Vapour pressure of a ligand-scrambled liquid precursor

1. System and premises

A liquid is made up from two volatile complexes MAₙ and MBₙ of the same metal M, where A and B are monodentate ligands and n ≥ 2. Exchange of ligands between molecules, called scrambling, turns the two compounds into the n + 1 species MAₖBₙ₋ₖ, with k = 0, 1, …, n. The quantity sought is the total pressure P of the vapour in equilibrium with this liquid at temperature T.

The liquid contains an amount N of molecules, and zₖ is the mole fraction of species k in it. The composition variable x is the fraction of the ligands in the liquid that are of kind A. Each molecule carries one metal atom and n ligands, so exchange changes neither N nor x, and the mole fractions obey two balances:

Σ zₖ = 1,   Σ k zₖ = n x.   (1)

Sums without an index run over k from 0 to n. As long as no material has left the liquid, x is also the mole fraction of MAₙ in the blend as it was made up. We take 0 < x < 1 unless the end points are named. Chemical potentials are molar, R is the gas constant, p° is the standard pressure, and C(n,k) = n!/[k!(n − k)!] is the binomial coefficient. The derivation rests on five premises.

(I) Monomers in exchange equilibrium. Both phases consist of the molecules MAₖBₙ₋ₖ, which do not associate, dissociate or decompose. Ligand exchange in the liquid has reached equilibrium.

(II) Random exchange. The ligands occupy n positions on a skeleton that is the same for all species. The positions are equivalent in the sense that a ligand contributes a term g_A or g_B to the molar Gibbs energy wherever it sits and whatever its neighbours are. The remaining difference between molecules is the rotational symmetry number, which divides the classical rotational partition function. Isomer j of species k, with symmetry number σₖⱼ, thus has as a pure liquid the chemical potential

μ°ₖⱼ = g_M + k g_A + (n − k) g_B + RT ln σₖⱼ.   (2)

The term g_M belongs to the metal core. Internal motions and internal symmetries of the ligands are included in g_A and g_B, and mirror-image isomers are counted separately.

(III) Ideal liquid. An isomer with mole fraction zₖⱼ has the chemical potential μₖⱼ = μ°ₖⱼ + RT ln zₖⱼ. The μ°ₖⱼ depend on temperature and are taken to be independent of pressure.

(IV) Ideal vapour. The vapour is a mixture of ideal gases in equilibrium with the liquid.

(V) Log-linear vapour pressures. Let Pₖ be the vapour pressure of pure liquid species k. For a mixed species this refers to a reference liquid in which the isomers of that species are in equilibrium with each other and exchange between molecules is suppressed. With P_A for pure MAₙ and P_B for pure MBₙ, the premise is that ln Pₖ is linear in k:

Pₖ = P_A^(k/n) P_B^(1 − k/n).   (3)

For comparison we use the unscrambled blend. It has the same x and T and obeys (III) and (IV), but its exchange is suppressed, so that zₙ = x, z₀ = 1 − x and the mixed species are absent.

2. Chemical potential of a species

The isomers of a species can be combined into one component. At equilibrium they share one chemical potential μₖ, because they convert into each other without a change of composition. By (III), zₖⱼ = exp[(μₖ − μ°ₖⱼ)/RT]. Summing over j and taking the logarithm gives

μₖ = μ°ₖ + RT ln zₖ,   with   exp(−μ°ₖ/RT) = Σⱼ exp(−μ°ₖⱼ/RT).   (4)

According to (2), the last sum is proportional to Σⱼ 1/σₖⱼ, which is found by counting. There are C(n,k) ways of placing k ligands A on n labelled positions. The proper rotations that carry the skeleton into itself form a group of order σ, and two placements are the same isomer when one of these rotations turns one into the other. The rotations that leave a given placement unchanged form a subgroup of order σₖⱼ. By the orbit–stabiliser theorem, isomer j therefore accounts for σ/σₖⱼ placements. Every placement belongs to one isomer, so

Σⱼ σ/σₖⱼ = C(n,k).   (5)

For a trigonal bipyramid, n = 5 and σ = 6. A single ligand A is axial (symmetry number 3) or equatorial (symmetry number 2), and (5) reads 2 + 3 = 5. Two ligands A are both axial (6), both equatorial (2) or one of each (1), and (5) reads 1 + 3 + 6 = 10.

Inserting (2) and (5) in (4) gives

μ°ₖ = g_M + k g_A + (n − k) g_B + RT ln σ − RT ln C(n,k).

The binomial coefficient is 1 for k = n and for k = 0. Denote the chemical potentials of these two pure liquids by μ°_A and μ°_B. All terms except the last are linear in k, so they can be written as an interpolation between the two:

μ°ₖ = (k/n) μ°_A + (1 − k/n) μ°_B − RT ln C(n,k).   (6)

In the exchange reaction

2 MAₖBₙ₋ₖ ⇌ MAₖ₋₁Bₙ₋ₖ₊₁ + MAₖ₊₁Bₙ₋ₖ₋₁,   1 ≤ k ≤ n − 1,

the linear terms of (6) cancel. The equilibrium constant is

Kₖ = zₖ₋₁ zₖ₊₁/zₖ² = C(n,k − 1) C(n,k + 1)/C(n,k)² = k(n − k)/[(k + 1)(n − k + 1)].   (7)

It does not depend on the temperature or on the nature of the ligands. For n = 5 the four constants are 2/5, 1/2, 1/2 and 2/5.

3. Equilibrium distribution in the liquid

Exchange equilibrium is the minimum of the Gibbs energy of the liquid under the balances (1). The Gibbs energy per mole of molecules is G = Σ zₖ μₖ. With (4) and (6), and with (1) used to sum the linear terms,

G = x μ°_A + (1 − x) μ°_B + RT Σ zₖ ln[zₖ/C(n,k)].   (8)

The first two terms are fixed by x. To minimise the last term, introduce the numbers

βₖ = C(n,k) xᵏ (1 − x)ⁿ⁻ᵏ.

The binomial theorem states that Σ C(n,k) uᵏ wⁿ⁻ᵏ = (u + w)ⁿ. Applying u ∂/∂u to it gives Σ k C(n,k) uᵏ wⁿ⁻ᵏ = n u (u + w)ⁿ⁻¹. With u = x and w = 1 − x these become Σ βₖ = 1 and Σ k βₖ = n x, so the βₖ satisfy (1) and are an admissible distribution.

For any admissible distribution, substitute ln C(n,k) = ln βₖ − k ln x − (n − k) ln(1 − x) in the sum of (8) and use (1) again:

Σ zₖ ln[zₖ/C(n,k)] = Σ zₖ ln(zₖ/βₖ) + n[x ln x + (1 − x) ln(1 − x)].   (9)

The second term on the right is again fixed by x. For the first, use the inequality ln u ≤ u − 1, which is strict unless u = 1. With u = βₖ/zₖ it gives

zₖ ln(zₖ/βₖ) ≥ zₖ − βₖ.

This holds for zₖ = 0 as well, with the convention 0 ln 0 = 0, and it is strict unless zₖ = βₖ. The right sides sum to zero. The first term of (9) is therefore zero when all zₖ equal βₖ and positive for every other distribution. The Gibbs energy has a single minimum, at the binomial distribution

zₖ = C(n,k) xᵏ (1 − x)ⁿ⁻ᵏ.   (10)

These mole fractions satisfy (7), since the powers of x and of 1 − x cancel in zₖ₋₁ zₖ₊₁/zₖ².

For the unscrambled blend the sum in (8) equals x ln x + (1 − x) ln(1 − x). For the scrambled liquid, (9) makes it n times as large. The molar Gibbs energy of scrambling is the difference,

ΔG_scr = (n − 1) RT [x ln x + (1 − x) ln(1 − x)].   (11)

It is negative, because both logarithms are. It is proportional to T, so by the Gibbs–Helmholtz equation the enthalpy of scrambling is zero and the reaction is driven by entropy.

4. Total pressure

By (IV), species k at partial pressure pₖ has the chemical potential μ°ₖ(g) + RT ln(pₖ/p°), where the isomers are combined as in (4). Equilibrium with the solution requires

μ°ₖ(g) + RT ln(pₖ/p°) = μ°ₖ + RT ln zₖ.

The same condition for the pure reference liquid, with zₖ = 1 and pₖ = Pₖ, is

μ°ₖ(g) + RT ln(Pₖ/p°) = μ°ₖ.   (12)

By (III) the quantity μ°ₖ is the same in both equations, although the total pressures differ. Subtraction gives Raoult's law for each species:

pₖ = zₖ Pₖ.   (13)

Equation (12) also shows what premise (V) means. If ln Pₖ is linear in k, then μ°ₖ(g) differs from μ°ₖ by a linear function of k, and it has the form (6) with the gas-phase values for the two end members. Conversely, if both phases have the form (6), the terms in ln C(n,k) cancel in (12) and ln Pₖ is linear in k. Given random exchange in the liquid, (V) is thus equivalent to the statement that the gas has the exchange constants (7) too.

Define

a = P_A^(1/n),   b = P_B^(1/n),

so that (3) reads Pₖ = aᵏ bⁿ⁻ᵏ. Inserting this and (10) in (13) gives

pₖ = C(n,k) (x a)ᵏ [(1 − x) b]ⁿ⁻ᵏ.   (14)

By Dalton's law P is the sum of the pₖ. The right side of (14) is the general term of a binomial expansion with u = x a and w = (1 − x) b, and the sum is [x a + (1 − x) b]ⁿ. Hence

P = [x P_A^(1/n) + (1 − x) P_B^(1/n)]ⁿ.   (15)

This is the vapour pressure of the scrambled liquid under premises (I) to (V). It extends to the end points, giving P_B at x = 0 and P_A at x = 1. The nth root of the pressure is linear in the ligand fraction.

For the unscrambled blend, (13) applied to its two components gives the Raoult value

P_R = x P_A + (1 − x) P_B,   (16)

which is (15) with n replaced by 1. In terms of the pressure ratio r = P_A/P_B and its nth root α = r^(1/n) = a/b, the two results are

P = P_B [1 + (α − 1)x]ⁿ,   P_R = P_B [1 + (r − 1)x].   (17)

5. Comparison with the Raoult value

Write s = x a + (1 − x) b, so that P = sⁿ. For t > 0 and n ≥ 2 the function tⁿ has the positive second derivative n(n − 1)tⁿ⁻². It therefore lies above its tangent at t = s:

tⁿ ≥ sⁿ + n sⁿ⁻¹ (t − s),

and the inequality is strict unless t = s. Take t = a with weight x and t = b with weight 1 − x, and add. The tangent terms cancel, because x(a − s) + (1 − x)(b − s) = 0. What remains is x aⁿ + (1 − x) bⁿ ≥ sⁿ, that is, P_R ≥ P.

A lower bound follows in the same way from the logarithm, which is concave and lies below its tangent: ln(t/s) ≤ (t − s)/s. The same weighted sum gives x ln(a/s) + (1 − x) ln(b/s) ≤ 0. Multiplying by n and exponentiating shows that P is at least the weighted geometric mean P_G of the two pure pressures. Together,

P_G = P_A^x P_B^(1 − x) ≤ P ≤ P_R.   (18)

For 0 < x < 1, equality on either side requires a = b = s, and so P_A = P_B. When the parent compounds differ in volatility, scrambling at fixed x and T lowers the vapour pressure, whichever parent is the more volatile.

To find the lowering for parents of similar volatility, put L = ln r and φ(λ) = ln(1 − x + x e^λ). Then (17) reads ln(P/P_B) = n φ(L/n) and ln(P_R/P_B) = φ(L). Since φ(0) = 0, φ′(0) = x and φ″(0) = x(1 − x), the terms linear in L cancel in the difference, and

ln(P/P_R) = −(1/2)(1 − 1/n) x(1 − x) L² + O(L³).   (19)

The lowering is of second order in the logarithm of the pressure ratio.

For any r ≠ 1, the composition at which P/P_R is smallest follows from (17) by equating the logarithmic derivatives of the two pressures:

n(α − 1)/[1 + (α − 1)x] = (r − 1)/[1 + (r − 1)x].

Clearing the denominators leaves the linear equation (n − 1)(α − 1)(r − 1)x = (r − 1) − n(α − 1), with the solution

x* = [1/(α − 1) − n/(r − 1)]/(n − 1).   (20)

The ratio P/P_R equals 1 at both end points and is below 1 between them, so it has an interior minimum. As (20) is its single stationary point, x* lies between 0 and 1 and is that minimum.

6. Composition of the vapour and temperature dependence

The mole fraction of species k in the vapour is vₖ = pₖ/P. Dividing (14) by sⁿ gives

vₖ = C(n,k) yᵏ (1 − y)ⁿ⁻ᵏ,   with   y = x a/s = αx/[1 + (α − 1)x].   (21)

The vapour is again binomial. Its mean ligand number is Σ k vₖ = n y, so y is the fraction of the ligands in the vapour that are of kind A. From (21),

y/(1 − y) = α x/(1 − x),   y − x = (α − 1) x(1 − x)/[1 + (α − 1)x].   (22)

The first relation identifies α as the relative volatility of the two ligands. In the unscrambled blend the vapour has the ligand fraction y_R = x P_A/P_R, which obeys the same relations with r in place of α. Scrambling thus changes the relative volatility from r to r^(1/n), which lies between 1 and r for any r ≠ 1. The second relation shows that y differs from x at every interior composition when α ≠ 1, so the scrambled liquid has no azeotrope.

Let ΔH_A and ΔH_B be the molar enthalpies of vaporisation of the parent compounds. The Gibbs–Helmholtz equation applied to (12) gives d ln P_A/dT = ΔH_A/(RT²), and likewise for B. Hence da/dT = a ΔH_A/(nRT²) and db/dT = b ΔH_B/(nRT²). At fixed x we have ∂ ln P/∂T = (n/s)[x da/dT + (1 − x) db/dT]. With x a/s = y and (1 − x) b/s = 1 − y, the apparent enthalpy of vaporisation is

ΔH_app = RT² (∂ ln P/∂T)ₓ = y ΔH_A + (1 − y) ΔH_B.   (23)

The weights are the ligand fractions of the vapour.

7. Pressure during evaporation

Suppose in addition that vapour is withdrawn at constant temperature, that it leaves with the equilibrium composition (21), and that the remaining liquid stays uniform and in exchange equilibrium. Take α ≠ 1. The liquid holds an amount nNx of ligand A, and a change dN in the amount of liquid changes this by n y dN. The balance d(Nx) = y dN gives

d ln N = dx/(y − x) = [1/x + α/(1 − x)] dx/(α − 1),   (24)

where the last form is the partial-fraction expansion of the reciprocal of y − x from (22). Integration from the initial state N₀, x₀ gives

ln(N/N₀) = {ln(x/x₀) − α ln[(1 − x)/(1 − x₀)]}/(α − 1).   (25)

Equations (25) and (17) together determine the pressure as a function of the fraction of liquid left. For the unscrambled blend, (25) holds with r in place of α.

The direction of the drift follows from (17) and (22), which give ∂ ln P/∂x = n(α − 1)/[1 + (α − 1)x] = n(y − x)/[x(1 − x)]. Multiplying by dx/d ln N = y − x from (24),

d ln P/d ln N = n (y − x)²/[x(1 − x)].   (26)

The right side is positive, so the pressure falls as the liquid is used up.

8. Numerical illustration: a melt of tantalum alkoxides

Take a model melt of TaA₅ and TaB₅, where A and B are two different alkoxide groups, so that n = 5. The melt is assumed to be monomeric and to obey premises (I) to (V). At T = 400 K we assume the vapour pressures P_A = 100 Pa and P_B = 5 Pa and the enthalpies of vaporisation ΔH_A = 70 kJ/mol and ΔH_B = 90 kJ/mol. These are parameters of the model, and the results below are the model's. The melt is made up with x = 0.4.

The pressure ratio is r = 20, and the relative volatility of the ligands is α = 1.821. By (11), scrambling changes the Gibbs energy by −8.95 kJ/mol. Equations (10), (3), (13) and (21) give the following species table.

k    zₖ    Pₖ (Pa)    pₖ (Pa)    vₖ
0    0.0778    5.00    0.389    0.0188
1    0.2592    9.10    2.359    0.1142
2    0.3456    16.57    5.727    0.2771
3    0.2304    30.17    6.951    0.3363
4    0.0768    54.93    4.218    0.2041
5    0.0102    100.00    1.024    0.0495

The partial pressures add up to 20.7 Pa, and the closed form (15) gives the same value, P = 20.7 Pa. It lies between the bounds of (18), P_G = 16.6 Pa and P_R = 43 Pa. The ratio P/P_R is 0.481. By (20) this ratio is smallest at x* = 0.239, where it is 0.442.

How far does scrambling lower the pressure at other compositions? The plot shows P from (15) and its two bounds from (18) against x, for n = 5, P_A = 100 Pa and P_B = 5 Pa at T = 400 K, on a logarithmic pressure axis that makes P_G a straight line. The three curves meet only at the end points; between them the scrambled melt stays closer to P_G than to the Raoult value P_R, and its vertical distance from the Raoult curve is greatest at x*.

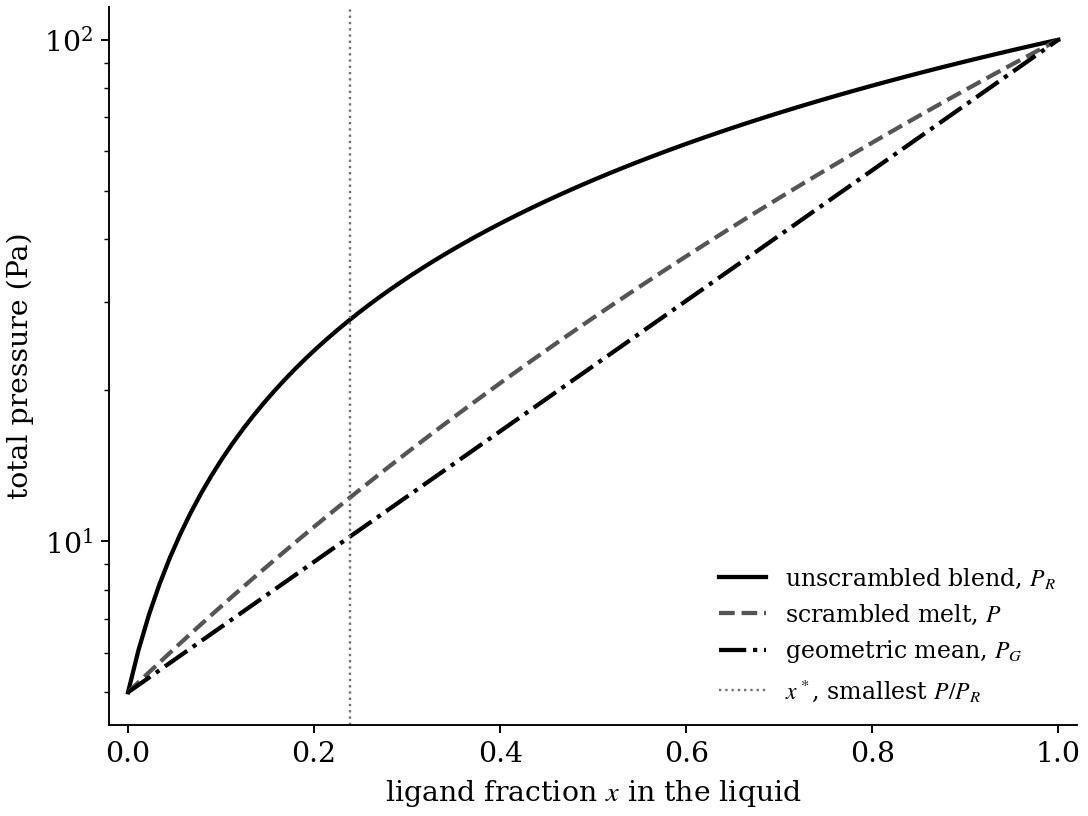

In the unscrambled blend TaA₅ contributes 40 Pa. Scrambling cuts its mole fraction to 0.0102 and its partial pressure to 1.02 Pa, and the four mixed species, which together supply 19.3 Pa, do not make up the loss. The most abundant species is TaA₂B₃ in the liquid and TaA₃B₂ in the vapour. The ligand fraction of the vapour is y = 0.548, against y_R = 0.930 without scrambling, and (23) gives an apparent enthalpy of vaporisation of 79.0 kJ/mol.

Now let the melt evaporate from x₀ = 0.4 until N/N₀ = 0.5. Solving (25) gives x = 0.300 for the scrambled melt, whose pressure has then fallen to 15.0 Pa. The unscrambled blend reaches x = 0.0153 and a pressure of 6.46 Pa. Its pressure is now the lower of the two, which agrees with (18) because the two liquids no longer have the same composition. Over this withdrawal the scrambled melt keeps 73 per cent of its initial vapour pressure, and the unscrambled blend keeps 15 per cent.